# Saddle-point tail of the threshold-shift distribution

Dear colleague,

Within the two-parameter defect model of this letter, the mean and variance of the threshold shift fix its far tail. Below I derive that tail from three premises, find the condition under which it holds, compare it with a normal tail, and apply it to a model of your SiON pMOS devices.

## Premises and result

Let $X\ge 0$ be the threshold shift of one pMOS transistor after a fixed stress, counted positive when the threshold voltage becomes more negative. The premises are:

1. The number $n$ of charged defects in a device follows a Poisson law with mean $N>0$.
2. Each charged defect contributes a shift drawn from an exponential law with mean $h>0$. The contributions are independent of one another and of $n$.
3. The contributions add.

I write $Y=X/h$ and $y=x/h$, take $y>N$, and use the abbreviations

$$q=\sqrt{N/y}<1,\qquad \lambda=\sqrt{Ny},\qquad \Lambda=\lambda(1-q)^2 .$$

The claim is that, as $\Lambda\to\infty$,

$$P(X>x)\simeq T=\frac{N^{1/4}\,y^{-3/4}}{2\sqrt{\pi}\,\bigl(1-\sqrt{N/y}\bigr)}\;e^{-(\sqrt y-\sqrt N)^2},$$

where $\simeq$ means that the ratio of the two sides tends to 1.

## Step 1: the exact probability as a double sum

By repeated convolution, the sum of $n\ge1$ independent exponential variables of mean 1 has density $u^{n-1}e^{-u}/(n-1)!$. Its tail is

$$\int_y^\infty \frac{u^{n-1}e^{-u}}{(n-1)!}\,du=e^{-y}\sum_{j=0}^{n-1}\frac{y^j}{j!}.$$

To verify this, differentiate the right side with respect to $y$. The terms cancel in pairs and leave $-y^{n-1}e^{-y}/(n-1)!$, which is also the derivative of the left side. Both sides vanish as $y\to\infty$, so they are equal.

A device with $n=0$ has no shift and contributes nothing to the tail at $y>0$. Averaging over the Poisson law therefore gives

$$P(Y>y)=e^{-N-y}\sum_{n=1}^{\infty}\sum_{j=0}^{n-1}\frac{N^n}{n!}\frac{y^j}{j!}.$$

All terms are positive, so they may be rearranged freely. With $n=j+k$, the condition $j\le n-1$ becomes $k\ge1$:

$$P(Y>y)=e^{-N-y}\sum_{k=1}^{\infty}\sum_{j=0}^{\infty}\frac{N^{j+k}\,y^{j}}{(j+k)!\,j!}.\tag{1}$$

## Step 2: the double sum as an integral over a circle

Consider

$$\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{2\lambda\cos\theta}\,e^{ik\theta}\,d\theta .$$

Write $2\cos\theta=e^{i\theta}+e^{-i\theta}$ and expand both exponentials. The product contains the terms $\lambda^{a+b}e^{i(a-b+k)\theta}/(a!\,b!)$. Integration keeps those with $b=a+k$, so the integral equals

$$\sum_{a=0}^\infty\frac{\lambda^{2a+k}}{a!\,(a+k)!}.$$

Multiply by $q^k$. Since $\lambda^2=Ny$ and $\lambda q=N$, the numerator becomes $(Ny)^aN^k=N^{a+k}y^a$. This is the inner sum in (1), with $j=a$.

Because $q<1$, the geometric series $\sum_{k\ge1}q^ke^{ik\theta}$ converges uniformly in $\theta$, and sum and integral may be exchanged:

$$P(Y>y)=\frac{e^{-N-y}}{2\pi}\int_{-\pi}^{\pi}e^{2\lambda\cos\theta}\,\frac{q\,e^{i\theta}}{1-q\,e^{i\theta}}\,d\theta.\tag{2}$$

Equation (2) is exact for $y>N$.

## Step 3: why this circle passes through the saddle point

The moment generating function follows from the exponential average $\langle e^{sY_1}\rangle=1/(1-s)$ for one defect, with $s<1$:

$$\langle e^{sY}\rangle=\sum_{n=0}^\infty e^{-N}\frac{N^n}{n!}(1-s)^{-n}=e^{K(s)},\qquad K(s)=\frac{Ns}{1-s}.$$

Continue $K$ to complex $s\neq1$, and define $\phi(s)=K(s)-sy$. Its derivative is $N/(1-s)^2-y$, which vanishes at $s=1-q$ and $s=1+q$. On the circle $s=1-q\,e^{i\theta}$,

$$\phi=-N-y+\frac{N}{q}e^{-i\theta}+yq\,e^{i\theta}=-N-y+2\lambda\cos\theta,$$

because $N/q=yq=\lambda$. This is the exponent in (2).

The circle meets the first saddle point at $\theta=0$ and the second at $\theta=\pi$. Along it $\phi$ is real and falls monotonically from the first to the second. It is thus a path of steepest descent, and for large $\lambda$ the integral is concentrated at $\theta=0$. There

$$\phi(1-q)=-N-y+2\sqrt{Ny}=-(\sqrt y-\sqrt N)^2,$$

which gives the exponential in the result.

## Step 4: the integral near the saddle point

The imaginary part of the fraction in (2) is odd in $\theta$ and integrates to zero. Its real part is

$$g(\theta)=\frac{q(\cos\theta-q)}{1-2q\cos\theta+q^2},\qquad g(0)=\frac{q}{1-q}.$$

Introduce $t=2\sin(\theta/2)$, which runs from $-2$ to $2$. Then

$$1-\cos\theta=\frac{t^2}{2},\qquad d\theta=\frac{dt}{\sqrt{1-t^2/4}} .$$

The denominator of $g$ becomes $(1-q)^2+qt^2$. Subtracting $g(\theta)$ from $g(0)$ over a common denominator gives

$$g(\theta)=\frac{q}{1-q}\left[1-\frac{(1+q)\,t^2}{2\{(1-q)^2+qt^2\}}\right].$$

Equation (2) now reads

$$P(Y>y)=e^{-(\sqrt y-\sqrt N)^2}\,\frac{q}{1-q}\,\frac{1}{2\sqrt{\pi\lambda}}\;F,\tag{3}$$

with

$$F=\sqrt{\frac{\lambda}{\pi}}\int_{-2}^{2}\frac{e^{-\lambda t^2}}{\sqrt{1-t^2/4}}\left[1-\frac{(1+q)\,t^2}{2\{(1-q)^2+qt^2\}}\right]dt .$$

The factor in front of $F$ is $T$, since

$$q\,\lambda^{-1/2}=N^{1/2}y^{-1/2}\,N^{-1/4}y^{-1/4}=N^{1/4}y^{-3/4}.$$

It remains to show that $F\to1$.

## Step 5: proof that the correction factor tends to 1

Split $F=J-B$, where $J$ comes from the 1 in the square bracket and $B\ge0$ from the subtracted term.

**Bounds on $J$.** The inverse square root is at least 1, so $J\ge\operatorname{erf}(2\sqrt\lambda)$. For an upper bound, put $v=t^2/4$. When $0\le v\le\tfrac12$,

$$(1+v)^2(1-v)=1+v(1-v-v^2)\ge1,$$

hence $1/\sqrt{1-v}\le1+v$. This covers $t^2\le2$. For $t^2>2$ the exponential is below $e^{-2\lambda}$, and the integral of $1/\sqrt{1-t^2/4}$ over the full range is $2\pi$. With the Gaussian average of $t^2$ equal to $1/(2\lambda)$,

$$\operatorname{erf}(2\sqrt\lambda)\le J\le1+\frac{1}{8\lambda}+2\sqrt{\pi\lambda}\,e^{-2\lambda}.$$

**Bound on $B$.** Drop $qt^2$ from the denominator and use $1+q<2$. For $t^2\le2$ the inverse square root is at most $\sqrt2$; for $t^2>2$ use $t^2\le4$ and the same exponential bound as before. Then

$$0\le B\le\frac{1}{\Lambda}\left[\frac{1}{\sqrt2}+8\sqrt\pi\,\lambda^{3/2}e^{-2\lambda}\right].$$

Since $\lambda\ge\Lambda$, the limit $\Lambda\to\infty$ implies $\lambda\to\infty$. Then $J\to1$, $B\to0$ and $F\to1$, which proves the result.

**The condition matters.** A large ratio $y/N$ does not suffice by itself. Hold $y/N$ fixed above 1 and let $N\to0$. Then $T$ grows as $N^{-1/2}$, whereas a probability cannot exceed 1. In this limit $\Lambda\to0$, so the premise of the result is violated.

**The first correction.** For fixed $q$ and large $\lambda$, expand the factor multiplying $e^{-\lambda t^2}$ in $F$ to order $t^2$. Its coefficient is $\tfrac18-(1+q)/[2(1-q)^2]$. Averaging with $\langle t^2\rangle=1/(2\lambda)$ gives

$$F=1-\frac{C}{\lambda}+O(\lambda^{-2}),\qquad C=\frac{1+q}{4(1-q)^2}-\frac{1}{16}.\tag{4}$$

Since $C>0$, $T$ approaches the exact probability from above in this limit.

## Step 6: comparison with a normal tail

The expansion $K(s)=N(s+s^2+\dots)$ gives the mean $K'(0)=N$ and the variance $K''(0)=2N$ of $Y$. In volts,

$$\langle X\rangle=Nh,\qquad \operatorname{var}X=2Nh^2.$$

Let $G$ be the tail above $y$ of a normal variable with mean $N$ and variance $2N$, and let $z=(y-N)/\sqrt{2N}>0$. Inserting the factor $u/z\ge1$ into the integral over $u\ge z$ yields

$$G=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-u^2/2}du\le\frac{e^{-z^2/2}}{z\sqrt{2\pi}}=\frac{\sqrt N}{\sqrt\pi\,(y-N)}\,e^{-(y-N)^2/(4N)}.$$

Divide $T$ by this bound and set $r=y/N>1$. The ratio of prefactors is

$$\frac{r^{1/4}}{2}\left(1+r^{-1/2}\right)=\frac{r^{1/4}+r^{-1/4}}{2}=\cosh\frac{\ln r}{4}.$$

The difference of exponents is

$$N\left[\frac{(r-1)^2}{4}-(\sqrt r-1)^2\right]=\frac N4(\sqrt r-1)^2\left[(\sqrt r+1)^2-4\right]=\frac N4(\sqrt r-1)^3(\sqrt r+3).$$

Therefore

$$\frac{T}{G}\ge\cosh\!\left(\frac{\ln r}{4}\right)\exp\!\left[\frac N4(\sqrt r-1)^3(\sqrt r+3)\right]>1.\tag{5}$$

Since $\Lambda=N(\sqrt r-1)^2/\sqrt r$, the exponent in (5) equals $\Lambda\sqrt r(\sqrt r-1)(\sqrt r+3)/4$. If $r$ stays above some fixed value greater than 1 while $\Lambda\to\infty$, this exponent grows without bound. Because $P/T\to1$ in the same limit, $P/G$ also grows without bound. In this sense the defect model has a far heavier tail than the normal law of equal mean and variance.

## Illustration: a model of SiON pMOS devices

Take a model data set of 1000 nominally identical SiON pMOS devices of the 28 nm generation, all stressed in the same way. Let its mean shift be an assumed 24 mV and its standard deviation an assumed 12 mV. Set the failure limit at an assumed 90 mV. I identify the sample mean $m$ and sample variance $\sigma^2$ with the model moments, so the sampling error of these moments is left out of the estimate.

Solving $m=Nh$ and $\sigma^2=2Nh^2$ gives

$$h=\frac{\sigma^2}{2m},\qquad N=\frac{2m^2}{\sigma^2}.$$

Here $h$ is 3 mV and $N$ is 8. The limit lies at $y$ = 30, with $\lambda$ = 15.5 and $\Lambda$ = 3.62.

| Quantity | Value |
|---|---|
| Saddle-point tail $T$ | 6.87 × 10⁻⁵ |
| $T$ with the first correction (4) | 6.18 × 10⁻⁵ |
| Exact sum (1) | 6.29 × 10⁻⁵ |
| Normal tail $G$ | 1.90 × 10⁻⁸ |

The leading formula lies 9.2 % above the exact sum. The correction in (4) reduces the deviation to 1.7 % in magnitude.

Multiplying $T$ by the number of devices gives an expected 0.069 exceedances in the data set, which is less than one. The tail estimate at this limit therefore comes from the two moments and the three premises, not from a count of failed devices.

For an assumed population of 10⁶ devices under the same stress, $T$ predicts 69 devices beyond the limit, while the normal law predicts 0.019. The ratio $T/G$ is 3620, above the lower bound of 3510 from (5). In this model, replacing the defect distribution by a normal law with the same two moments underestimates the number of failures by that ratio, to the accuracy of $T$.

Step 6 is illustrated by plotting the exact probability (2), the saddle-point tail $T$ and the normal tail $G$ against the failure limit $x$, with the mean shift held at 24 mV and the standard deviation at 12 mV. As the limit rises, $T$ closes in on the exact probability from above, while the normal tail falls ever further below both.

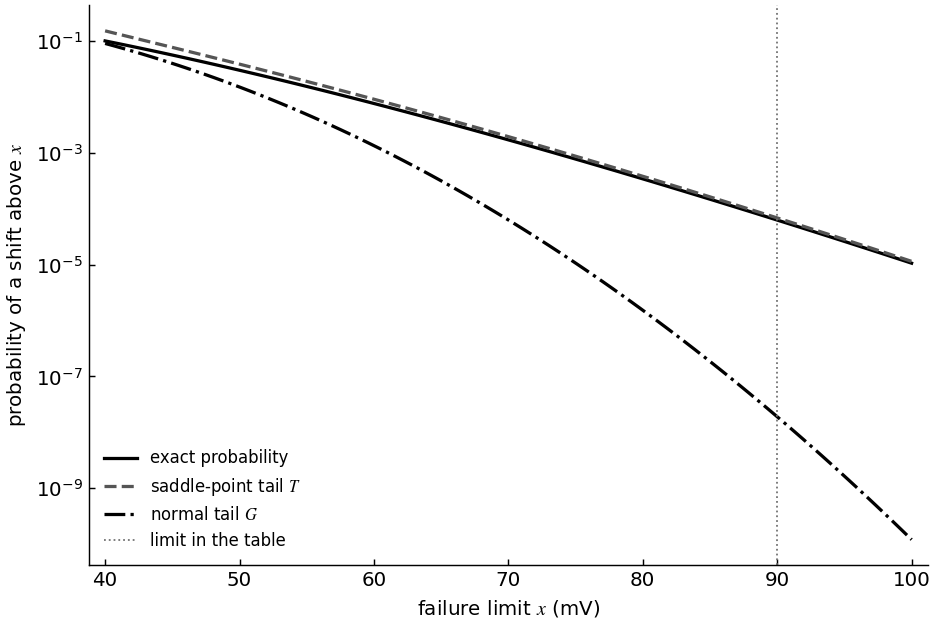

